\section{Spherically truncated Coulomb kernel for isolated systems}

\subsection{Premises and conventions}

We use Hartree atomic units, in which two electrons interact through $v(r)=1/r$. The Fourier transform of a function $f$ is
\begin{equation}
\tilde f(\mathbf G)=\int d^3r\; e^{-i\mathbf G\cdot\mathbf r}f(\mathbf r),
\label{eq:ft}
\end{equation}
with the integral taken over all space. A plane-wave basis is defined by a Bravais lattice of vectors $\mathbf R$, with cell volume $\Omega$ and reciprocal vectors $\mathbf G$ that satisfy $e^{i\mathbf G\cdot\mathbf R}=1$. The length of the shortest nonzero lattice vector is $L$. For a simple cubic lattice $L$ is the cell edge and $\Omega=L^3$.

The isolated system occupies a closed, bounded region $\mathcal S$ of diameter
\begin{equation}
D=\max_{\mathbf r,\mathbf r'\in\mathcal S}|\mathbf r-\mathbf r'| .
\label{eq:diam}
\end{equation}
By a density we mean any bounded function that vanishes outside $\mathcal S$. It may be a charge density or a product of two orbitals, and it need be neither positive nor neutral. The Coulomb integral of two densities is
\begin{equation}
(n_1|n_2)=\iint d^3r\,d^3r'\;\frac{n_1^*(\mathbf r)\,n_2(\mathbf r')}{|\mathbf r-\mathbf r'|}.
\label{eq:coul}
\end{equation}

We want to write Eq.~\eqref{eq:coul} as a sum over the discrete vectors $\mathbf G$. Such a sum represents a periodic kernel, but the periodic repetition $\sum_{\mathbf R}1/|\mathbf r+\mathbf R|$ diverges, because the number of lattice points within a distance $r$ grows as $r^3$. However, Eq.~\eqref{eq:coul} involves no distance larger than $D$, so the kernel may be changed beyond that distance. We therefore introduce a cutoff radius $R_c$ and define
\begin{equation}
v_c(r)=\begin{cases}1/r, & r\le R_c,\\ 0, & r>R_c.\end{cases}
\label{eq:vc}
\end{equation}

\subsection{Fourier transform of the truncated kernel}

Take the polar axis along $\mathbf G$ and let $\mu$ be the cosine of the polar angle. For $G=|\mathbf G|>0$,
\begin{equation}
\tilde v_c(G)=2\pi\int_0^{R_c}dr\,r\int_{-1}^{1}d\mu\;e^{-iGr\mu}
=\frac{4\pi}{G}\int_0^{R_c}dr\,\sin Gr ,
\end{equation}
since the angular integral equals $2\sin(Gr)/(Gr)$. The radial integral runs over a finite interval and needs no convergence factor. It gives
\begin{equation}
\tilde v_c(G)=\frac{4\pi}{G^2}\,\bigl(1-\cos GR_c\bigr)
=\frac{8\pi}{G^2}\sin^2\frac{GR_c}{2}.
\label{eq:vG}
\end{equation}
At $\mathbf G=0$ the definition \eqref{eq:ft} gives directly
\begin{equation}
\tilde v_c(0)=4\pi\int_0^{R_c}dr\,r=2\pi R_c^2 .
\label{eq:v0}
\end{equation}
Expansion of the cosine in Eq.~\eqref{eq:vG} yields $\tilde v_c(G)=2\pi R_c^2\,[1-G^2R_c^2/12+O(G^4R_c^4)]$, so the transform is continuous at the origin. The inequalities $|\sin x|\le|x|$ and $|\sin x|\le1$, applied to the last form in Eq.~\eqref{eq:vG}, give
\begin{equation}
0\le\tilde v_c(G)\le\min\left(2\pi R_c^2,\;\frac{8\pi}{G^2}\right).
\label{eq:bounds}
\end{equation}

\subsection{The periodic kernel and the reciprocal-lattice sum}

The truncated kernel can be repeated periodically,
\begin{equation}
v_P(\mathbf r)=\sum_{\mathbf R}v_c(|\mathbf r+\mathbf R|),
\label{eq:vP}
\end{equation}
because finitely many terms are nonzero at each point. To find the Fourier coefficients of $v_P$, substitute $\mathbf r\to\mathbf r-\mathbf R$ in each term. The phase factor is unchanged, and the shifted cells tile space, so that
\begin{equation}
\frac1\Omega\int_{\rm cell}d^3r\;e^{-i\mathbf G\cdot\mathbf r}\,v_P(\mathbf r)
=\frac1\Omega\int d^3r\;e^{-i\mathbf G\cdot\mathbf r}\,v_c(r)
=\frac{\tilde v_c(G)}{\Omega}.
\end{equation}
This step holds for any $R_c$, whether or not the truncation sphere fits inside the cell.

Since $1/r^2$ is integrable at the origin in three dimensions, $v_P$ is square integrable over a cell, and its Fourier series converges to it in the mean. By the Cauchy--Schwarz inequality the series may then be integrated term by term against bounded functions on a bounded region. Define $(n_1|n_2)_P$ as in Eq.~\eqref{eq:coul}, with $v_P(\mathbf r-\mathbf r')$ in place of $1/|\mathbf r-\mathbf r'|$. Each plane wave $e^{i\mathbf G\cdot(\mathbf r-\mathbf r')}$ factorizes, and the two integrations give
\begin{equation}
(n_1|n_2)_P=\frac1\Omega\sum_{\mathbf G}\tilde v_c(G)\,
\tilde n_1^*(\mathbf G)\,\tilde n_2(\mathbf G).
\label{eq:sum}
\end{equation}
The term $\mathbf G=0$ is $2\pi R_c^2\,\tilde n_1^*(0)\tilde n_2(0)/\Omega$. It equals $2\pi R_c^2/\Omega$ for two densities that each integrate to one, and it vanishes if either density is the product of two orthogonal orbitals.

\subsection{Conditions on the cutoff radius and the cell}

To compare Eq.~\eqref{eq:sum} with Eq.~\eqref{eq:coul}, return to real space and separate the term $\mathbf R=0$ of Eq.~\eqref{eq:vP} from the others:
\begin{equation}
(n_1|n_2)_P-(n_1|n_2)=-A+B,
\label{eq:err}
\end{equation}
where
\begin{align}
A&=\iint_{|\mathbf r-\mathbf r'|>R_c}d^3r\,d^3r'\;
\frac{n_1^*(\mathbf r)\,n_2(\mathbf r')}{|\mathbf r-\mathbf r'|},
\label{eq:A}\\
B&=\sum_{\mathbf R\ne0}\iint_{|\mathbf r-\mathbf r'+\mathbf R|\le R_c}d^3r\,d^3r'\;
\frac{n_1^*(\mathbf r)\,n_2(\mathbf r')}{|\mathbf r-\mathbf r'+\mathbf R|}.
\label{eq:B}
\end{align}
Here $A$ is the interaction within the system that the cutoff removes, and $B$ is the interaction with periodic images that the cutoff retains.

Both integrands vanish unless $\mathbf r$ and $\mathbf r'$ lie in $\mathcal S$, in which case $|\mathbf r-\mathbf r'|\le D$. If $R_c\ge D$, no such pair lies in the domain of Eq.~\eqref{eq:A}, and $A=0$. For the images, the triangle inequality gives
\begin{equation}
|\mathbf r-\mathbf r'+\mathbf R|\ge|\mathbf R|-|\mathbf r-\mathbf r'|\ge L-D
\qquad(\mathbf R\ne0).
\end{equation}
If $L-D\ge R_c$, the pairs that remain in the domain of Eq.~\eqref{eq:B} lie on the surface $|\mathbf r-\mathbf r'+\mathbf R|=R_c$. This set has measure zero, and $B=0$. Hence, provided that
\begin{equation}
R_c\ge D\qquad\text{and}\qquad L\ge R_c+D,
\label{eq:cond}
\end{equation}
the Coulomb integral of any two densities is
\begin{equation}
(n_1|n_2)=\frac{2\pi R_c^2}{\Omega}\,\tilde n_1^*(0)\,\tilde n_2(0)
+\frac{4\pi}{\Omega}\sum_{\mathbf G\ne0}\frac{1-\cos GR_c}{G^2}\,
\tilde n_1^*(\mathbf G)\,\tilde n_2(\mathbf G).
\label{eq:result}
\end{equation}
The individual terms depend on $R_c$ and on the lattice, but their sum does not. The admissible radii form the interval $D\le R_c\le L-D$, which is nonempty if and only if $L\ge2D$. Its midpoint $R_c=L/2$ is admissible for every such cell.

Neither inequality in Eq.~\eqref{eq:cond} can be weakened without further information on the densities. To see this, let $\mathcal S$ be a ball and let $n_1=n_2$ be positive throughout it. The differences $\mathbf r-\mathbf r'$ then fill a ball of radius $D$ about the origin. If $R_c<D$, a shell of this ball lies beyond the cutoff, and $A>0$. If $L<R_c+D$, this ball shares a nonzero volume with the ball of radius $R_c$ about a shortest lattice vector, and $B>0$. By Eq.~\eqref{eq:err}, violating the first condition alone makes the integral too small, and violating the second alone makes it too large.

In a finite basis, part of the sum is omitted. For $n_1=n_2=n$ every term is nonnegative by Eq.~\eqref{eq:bounds}, so the partial sums approach $(n|n)_P$ from below. Under the conditions \eqref{eq:cond} this limit equals $(n|n)$. The region $\mathcal S$ then does not meet its translates, and Parseval's theorem reads $\Omega^{-1}\sum_{\mathbf G}|\tilde n(\mathbf G)|^2=\int d^3r\,|n|^2$. If all omitted vectors have $G\ge G_{\max}$, the remainder $\delta$ therefore obeys
\begin{equation}
0\le\delta\le\frac{8\pi}{G_{\max}^2}\int d^3r\;|n(\mathbf r)|^2 .
\label{eq:rem}
\end{equation}

\subsection{Screened interaction and RPA correlation energy}

Consider a closed-shell system with a finite set of real, bounded, orthonormal orbitals $\phi_p$ and energies $\varepsilon_p$. We take the same orbitals and energies for both kernels, $v$ and $v_P$, and require the occupied orbitals to vanish outside $\mathcal S$. Label by $t=(i,a)$ a transition from an occupied orbital $i$ to an empty orbital $a$, with $\Delta_t=\varepsilon_a-\varepsilon_i>0$. The product $\rho_t=\phi_i\phi_a$ is then a density in our sense, whatever the extent of $\phi_a$. The independent-particle response at imaginary frequency, summed over spin, is
\begin{equation}
\chi_0(\mathbf r,\mathbf r';i\omega)=-\sum_t\rho_t(\mathbf r)\,\Pi_t\,\rho_t(\mathbf r'),
\qquad \Pi_t=\frac{4\Delta_t}{\omega^2+\Delta_t^2}.
\end{equation}

Let $w$ stand for either kernel, let $V_{tt'}=(\rho_t|\rho_{t'})_w$, and let $\Pi$ be the diagonal matrix of the $\Pi_t$. In the random-phase approximation (RPA) the response obeys $\chi=\chi_0+\chi_0w\chi$. Inserting $\chi=-\sum_{tt'}\rho_tX_{tt'}\rho_{t'}$ gives $X=\Pi-\Pi VX$, or $X=(\Pi^{-1}+V)^{-1}$. The inverse exists because $\Pi$ is positive definite and $V$ is positive semidefinite, both kernels having nonnegative Fourier transforms. The screened interaction $W=w+w\chi w$ thus has the matrix elements
\begin{equation}
(n_1|W|n_2)=(n_1|n_2)_w-\sum_{tt'}(n_1|\rho_t)_w
\bigl[(\Pi^{-1}+V)^{-1}\bigr]_{tt'}(\rho_{t'}|n_2)_w .
\label{eq:W}
\end{equation}
Sylvester's determinant identity and the cyclic property of the trace reduce the RPA correlation energy to the same matrices:
\begin{align}
E_c&=\frac1{2\pi}\int_0^\infty d\omega\;{\rm Tr}\bigl[\ln(1-\chi_0w)+\chi_0w\bigr]\nonumber\\
&=\frac1{2\pi}\int_0^\infty d\omega\;\bigl[\ln\det(1+\Pi V)-{\rm tr}\,\Pi V\bigr].
\label{eq:Ec}
\end{align}
In Eqs.~\eqref{eq:W} and \eqref{eq:Ec} the kernel enters through Coulomb integrals of densities. Under the conditions \eqref{eq:cond}, both expressions therefore have the same value for $v_P$ as for $v$.

The $GW$ self-energy is a frequency convolution of $W$ with the independent-particle Green's function. Its matrix element between $\phi_q$ and $\phi_{q'}$ is consequently a sum over $p$ of frequency integrals of $(\phi_q\phi_p|W|\phi_p\phi_{q'})$. It is the same for both kernels if $\phi_q$ and $\phi_{q'}$ vanish outside $\mathcal S$. The Bethe--Salpeter kernel is built from $V_{tt'}$, $(\phi_i\phi_j|W|\phi_a\phi_b)$ and $(\phi_i\phi_b|W|\phi_a\phi_j)$, with $i,j$ occupied and $a,b$ empty. The equality extends to it if the empty orbitals included also vanish outside $\mathcal S$, since each of these orbital products is then a density.

\subsection{Numerical illustration: a two-orbital model of N$_2$}

We model the $\sigma$ bond of N$_2$ by two electrons in a bonding orbital, with one empty antibonding orbital. The assumed parameters are a bond length $d=1.1$~\AA, an atomic radius $r_0=1.5$~\AA\ and a level spacing $\Delta=15$~eV; all results below belong to this model. The nuclei $\mathrm A$ and $\mathrm B$ lie at $z=d/2$ and $z=-d/2$. Each carries the normalized function
\begin{equation}
\eta(r)=\left(\frac{105}{32\pi r_0^3}\right)^{1/2}(1-\xi^2),\qquad \xi=r/r_0\le1,
\end{equation}
which is zero for $\xi>1$. The region $\mathcal S$ is the union of two balls, with $D=d+2r_0=4.1$~\AA. With $s$ the overlap of $\eta_{\rm A}$ and $\eta_{\rm B}$, the orbitals are $\phi_{g,u}=(\eta_{\rm A}\pm\eta_{\rm B})/\sqrt{2(1\pm s)}$. Define $n_\pm=(\eta_{\rm A}^2\pm\eta_{\rm B}^2)/2$. Then $n_+$ integrates to one, and the neutral transition density is $\phi_g\phi_u=n_-/\sqrt{1-s^2}$. We evaluate
\begin{equation}
J=(n_+|n_+),\qquad K=\frac{(n_-|n_-)}{1-s^2}.
\end{equation}
For this single transition $V=K$. Using $\int_0^\infty d\omega\,\ln[(\omega^2+b^2)/(\omega^2+\Delta^2)]=\pi(b-\Delta)$ with $b^2=\Delta^2+4\Delta K$, Eq.~\eqref{eq:Ec} becomes
\begin{equation}
E_c=\tfrac12\left(\sqrt{\Delta^2+4\Delta K}-\Delta-2K\right).
\label{eq:Ec2}
\end{equation}

The values for the isolated molecule follow in real space. Poisson's equation for the density $\eta^2$, matched in value and slope to $u=1/r$ outside the ball, gives the potential
\begin{equation}
u(r)=\frac{35-35\xi^2+21\xi^4-5\xi^6}{16r_0},\qquad\xi\le1 .
\end{equation}
The one-centre integral is $U_0=\int d^3r\,\eta^2u=700/(429r_0)$. For two radial functions whose centres are separated by $\mathbf d$, replacing the polar angle by $y=|\mathbf r-\mathbf d|$ gives
\begin{equation}
\int d^3r\;f(r)\,g(|\mathbf r-\mathbf d|)
=\frac{2\pi}{d}\int_0^\infty dr\,r f(r)\int_{|r-d|}^{r+d}dy\,y\,g(y).
\end{equation}
The choice $f=g=\eta$ yields $s=0.468$, and $f=\eta^2$, $g=u$ yields the two-centre integral $U_d=11.486$~eV, while $U_0=15.664$~eV. In these terms $J=(U_0+U_d)/2$ and $K=(U_0-U_d)/[2(1-s^2)]$.

For the reciprocal-lattice sum we need the transform of $\eta^2$, which is $F(Gr_0)$ with $F(0)=1$ and
\begin{align}
F(x)&=\frac{105}{8}\int_0^1d\xi\;\xi^2(1-\xi^2)^2\,\frac{\sin x\xi}{x\xi}\nonumber\\
&=\frac{105}{x^7}\bigl[(15-6x^2)\sin x-(15x-x^3)\cos x\bigr].
\end{align}
Shifting it to the two nuclei gives $\tilde n_+=F\cos(G_zd/2)$ and $\tilde n_-=-iF\sin(G_zd/2)$. We evaluate Eq.~\eqref{eq:sum} in a simple cubic cell with one edge along the bond, keeping $\mathbf G=(2\pi/L)(m_1,m_2,m_3)$ with integers $|m_k|\le8$, and obtain $E_c$ from Eq.~\eqref{eq:Ec2}.

\begin{center}
\begin{tabular}{lccccc}
\hline
Case & $R_c$ (\AA) & $L$ (\AA) & $J$ (eV) & $K$ (eV) & $E_c$ (eV)\\
\hline
Isolated, real space & -- & -- & $13.575$ & $2.674$ & $-0.358$\\
1: $R_c=D$, $L=2D$ & $4.1$ & $8.2$ & $13.575$ & $2.674$ & $-0.358$\\
2: $R_c>D$, $L>R_c+D$ & $4.4$ & $9.0$ & $13.575$ & $2.674$ & $-0.358$\\
3: $R_c<D$, $L>R_c+D$ & $2.0$ & $8.2$ & $12.782$ & $3.429$ & $-0.552$\\
4: $R_c=D$, $L<R_c+D$ & $4.1$ & $5.0$ & $16.045$ & $1.849$ & $-0.185$\\
\hline
\end{tabular}
\end{center}

Cases 1 and 2 satisfy Eq.~\eqref{eq:cond}. Their values of $J$ and $K$ lie below those of the isolated molecule, as Eq.~\eqref{eq:rem} requires of a partial sum, and the largest shortfall is $0.26$~meV. In case 1 the term $\mathbf G=0$ supplies $2.76$~eV of $J$ and nothing to $K$. Cases 3 and 4 each violate one condition, and since $n_+$ is nonnegative, Eq.~\eqref{eq:err} fixes the sign of the error in $J$. In case 3 the cutoff removes interaction within the molecule, and $J$ is too small by $0.79$~eV. In case 4 the cutoff sphere reaches the neighbouring images, and $J$ is too large by $2.5$~eV.

A plateau at zero spans the admissible interval $D\le R_c\le L-D$, here from $4.1$ to $4.9$~\AA, when the errors of $J$ and $K$ given by Eq.~\eqref{eq:err} are plotted against $R_c$ at fixed $L=9.0$~\AA. At smaller radii the cutoff removes interaction within the molecule and $J$ is too small, while at larger radii it admits the six nearest images and $J$ is too large. The errors set in gradually on both sides, and over the range shown that of $K$, which belongs to a neutral density, has the opposite sign.

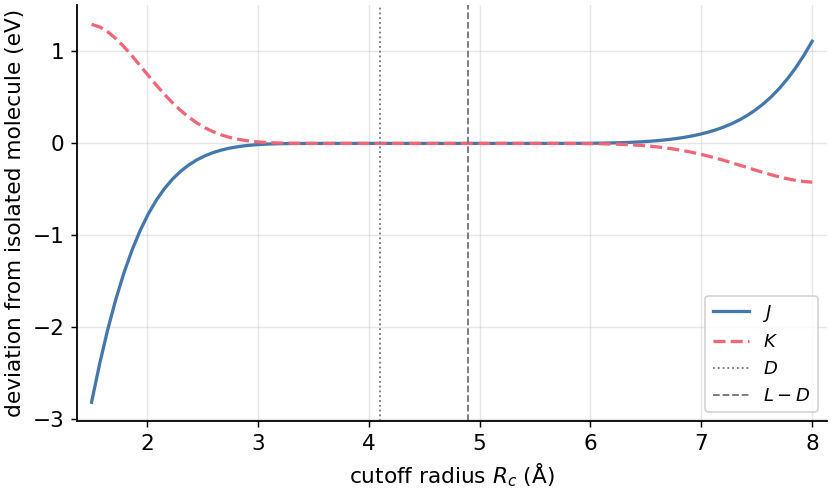

